Dear Martin,

The signal delay of a depleted collector is a weighted integral of 1/v(x), with a weight that falls linearly from the base edge to the subcollector edge. Here is the derivation from its premises, followed by a collector whose first third is fast.

PREMISES AND CONVENTIONS

The collector of an npn transistor is treated in one dimension. Its depleted layer runs from x = 0 at the base edge to x = W at the subcollector edge. I assume the following.

(a) Both edges are fixed conducting planes, and the permittivity ε is uniform between them.
(b) All electrons at position x move towards the subcollector with the same velocity v(x). This profile does not change with time or with the signal. It may have jumps, but it stays above some positive lower bound.
(c) There is no generation or recombination in the layer.
(d) The voltage across the layer is held constant, so its alternating part is zero.

Let ρ(x,t) be the magnitude of the mobile electron charge per volume, and J(x,t) = ρv the magnitude of the electron current density. Since electrons travel towards +x, J is counted positive for conventional current towards −x. Likewise, let F be the electric field component along −x. Small signals have the time factor exp(jωt), with ω > 0, and from here on J, ρ and F denote their complex amplitudes. The donor charge is fixed and drops out of these amplitudes.

STEP 1: THE ELECTRON CURRENT INSIDE THE LAYER

Conservation of charge reads ∂ρ/∂t + ∂J/∂x = 0. With ρ = J/v(x) it becomes, for the amplitudes,

dJ/dx = −jω J/v(x).   (1)

Define the time an electron needs to reach x,

τ(x) = ∫₀ˣ dx′/v(x′),   T = τ(W).   (2)

With J₀ the amplitude injected at x = 0, the solution of (1) is

J(x) = J₀ exp(−jωτ(x)).   (3)

Differentiating (3) and using dτ/dx = 1/v returns (1). At a jump of v the function τ is continuous, so J is continuous too, as charge conservation demands; ρ jumps instead.

STEP 2: THE CURRENT IN THE EXTERNAL CIRCUIT

The terminal current is the sum of electron current and displacement current,

J_T = J(x) + jωεF(x).   (4)

It has the same value at every x. To see this, take Gauss's law for the amplitudes. Electron charge is negative and F points along −x, so the two signs cancel and

ε dF/dx = ρ.   (5)

Hence dJ_T/dx = dJ/dx + jωρ, which vanishes by charge conservation.

Now average (4) over the layer. The left side is unchanged, because it is uniform. The displacement term contains ∫₀ᵂ F dx, which is the alternating voltage across the layer, and this is zero by premise (d). What remains is the induced-current theorem for parallel planes:

J_T = (1/W) ∫₀ᵂ J(x) dx.   (6)

Inserting (3) gives the transfer function from injected to collected current,

H(ω) = J_T/J₀ = (1/W) ∫₀ᵂ exp(−jωτ(x)) dx.   (7)

An electron therefore contributes to the terminal current during its whole flight, and not at the moment of its arrival.

STEP 3: THE LOW-FREQUENCY DELAY

For real z ≥ 0, two integrations by parts confirm the identity

exp(−jz) − 1 + jz = −∫₀ᶻ (z − s) exp(−js) ds.   (8)

The exponential under the integral has modulus 1, so the right side has modulus at most z²/2. Put z = ωτ(x), average over x, and use τ(x) ≤ T:

H(ω) = 1 − jωτC + r,   |r| ≤ (ωT)²/2,   (9)

where

τC = (1/W) ∫₀ᵂ τ(x) dx.   (10)

The phase delay is −arg H/ω. By (9), arg H = −ωτC plus terms of order ω², so the phase delay tends to τC as ω tends to zero. The group delay −d(arg H)/dω has the same limit: at ω = 0 we have H = 1 and dH/dω = −jτC, and the imaginary part of (dH/dω)/H is −τC.

STEP 4: THE WEIGHT

Write (10) as a double integral,

τC = (1/W) ∫₀ᵂ dx ∫₀ˣ dx′/v(x′).

The region of integration is the triangle 0 < x′ < x < W. The integrand is positive and bounded, so the order may be exchanged. For given x′ the variable x runs from x′ to W, an interval of length W − x′. Renaming x′ as x, we obtain

τC = ∫₀ᵂ (1 − x/W)/v(x) dx.   (11)

This is the result. For constant v the integral of the weight is W/2, and τC = W/(2v), half the transit time. In that case (7) can be integrated completely:

H(ω) = exp(−jωT/2) · sin(ωT/2)/(ωT/2).   (12)

The delay is then T/2 for every frequency with ωT < 2π, because the second factor is positive there.

STEP 5: THE SAME DELAY AS A CHARGE

Equation (11) also follows from electrostatics. Raise the steady electron current density by δJ. The mobile charge density rises by δρ = δJ/v(x), and integrating Gauss's law from the base edge gives

ε δF(x) = ε δF(0) + ∫₀ˣ δρ(x′) dx′.

At constant voltage the integral of δF over the layer is zero. Integrating the last line over x, with the same exchange of order as in Step 4, yields

−ε δF(0) = ∫₀ᵂ (1 − x/W) δρ(x) dx = τC δJ.   (13)

The field component along +x at the base edge is −F(0), so the left side is the extra positive charge per area on the base plane. Thus τC is the charge that the base must supply per unit of added collector current. The total mobile charge added is T δJ; the remaining part, (T − τC) δJ, is balanced on the subcollector plane.

STEP 6: WHAT THE WEIGHT SAYS ABOUT VELOCITY

The factor 1 − x/W multiplies 1/v, the time spent per unit length. A nanosecond per metre of slowness costs most at the base edge and nothing at the subcollector edge. For the velocity itself the statement needs one more factor. Raise v by a small amount δv in a thin slice of thickness d at x. To first order,

δτC = −(1 − x/W) d δv/v(x)².   (14)

Where the velocity is the same everywhere, the slice next to the base gives the largest reduction. Where it is not, the factor 1/v² can move the most rewarding slice elsewhere. The two-step profile in the numerical illustration is such a case.

STEP 7: A FAST FIRST THIRD

Let v = v₁ for 0 < x < W/3 and v = v₂ for W/3 < x < W, with v₁ > v₂. The integrals of the weight over the first, second and last third are

5W/18,   3W/18,   W/18.

Their sum is W/2, as it must be. Equation (11) therefore gives

τC = (W/18)(5/v₁ + 4/v₂).   (15)

The transit time is

T = (W/3)(1/v₁ + 2/v₂).   (16)

Half of it is (W/18)(3/v₁ + 6/v₂). Subtracting (15),

T/2 − τC = (W/9)(1/v₂ − 1/v₁) > 0.   (17)

So halving the transit time overestimates the delay when the fast third lies at the base. If the fast third is moved to the subcollector end, T is unchanged, but the delay becomes

τC(end) = (W/18)(1/v₁ + 8/v₂) = T − τC.   (18)

With the fast third in the middle, the delay is (W/18)(3/v₁ + 6/v₂), which is T/2. Compared with a collector that has v₂ throughout, a fast first third brings 5/9 of the reduction that v₁ throughout would bring. The same third placed last brings 1/9.

NUMERICAL ILLUSTRATION

Take a model heterojunction bipolar transistor with a depleted collector of W = 150 nm. The assumed velocities are v₁ = 4 × 10⁷ cm/s in the first third and v₂ = 10⁷ cm/s in the rest. The numbers that follow belong to this model.

Equation (16) gives the transit time T = 1.125 ps, and half of it is 0.5625 ps. The signal delay from (15) is

τC = 0.4375 ps.

The first third contributes 0.104 ps of this, and the slower remainder 0.333 ps. With the fast third at the subcollector end, (18) gives 0.6875 ps for the same transit time.

From a common value at v₁ = v₂ the three delays separate as v₁ rises, and the delay falls most when the fast third lies at the base and least when it lies at the subcollector end. The curves show the low-frequency signal delay against v₁ for the fast third in each of its three positions, with W = 150 nm and v₂ = 10⁷ cm/s held fixed. At each v₁ the transit time is the same for all three, and the middle curve is half of it.

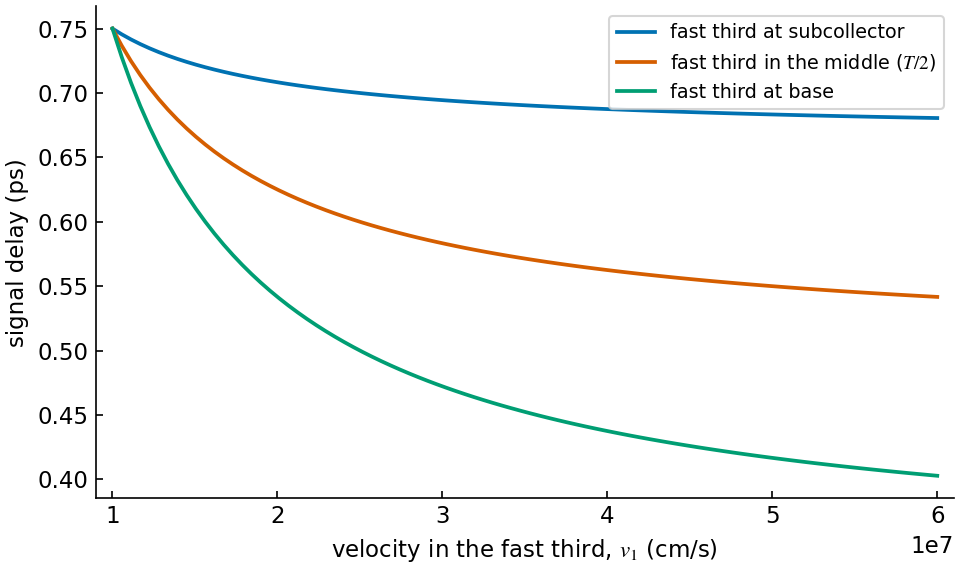

If you fit the delay with the constant-velocity formula W/(2v), you extract v = W/(2τC) = 1.71 × 10⁷ cm/s. The mean speed of flight W/T is 1.33 × 10⁷ cm/s. The fitted velocity is the higher of the two because the fast part lies where the weight is large.

Equation (14) shows where a further small increase of velocity would help most. Compare a slice just beyond the step with an equally thin slice at the base edge, for the same δv. The ratio of the reductions is (2/3)(v₁/v₂)² = 10.7. In this collector the better place for the next increment is just beyond the step, although the weight on 1/v is largest at the base.

Finally, test the low-frequency limit at f = 100 GHz, where ωT = 0.707. Evaluating (7) for the two-step profile without expansion gives a phase delay of 0.4363 ps, which is 0.27 percent below τC.

Yours,
Anna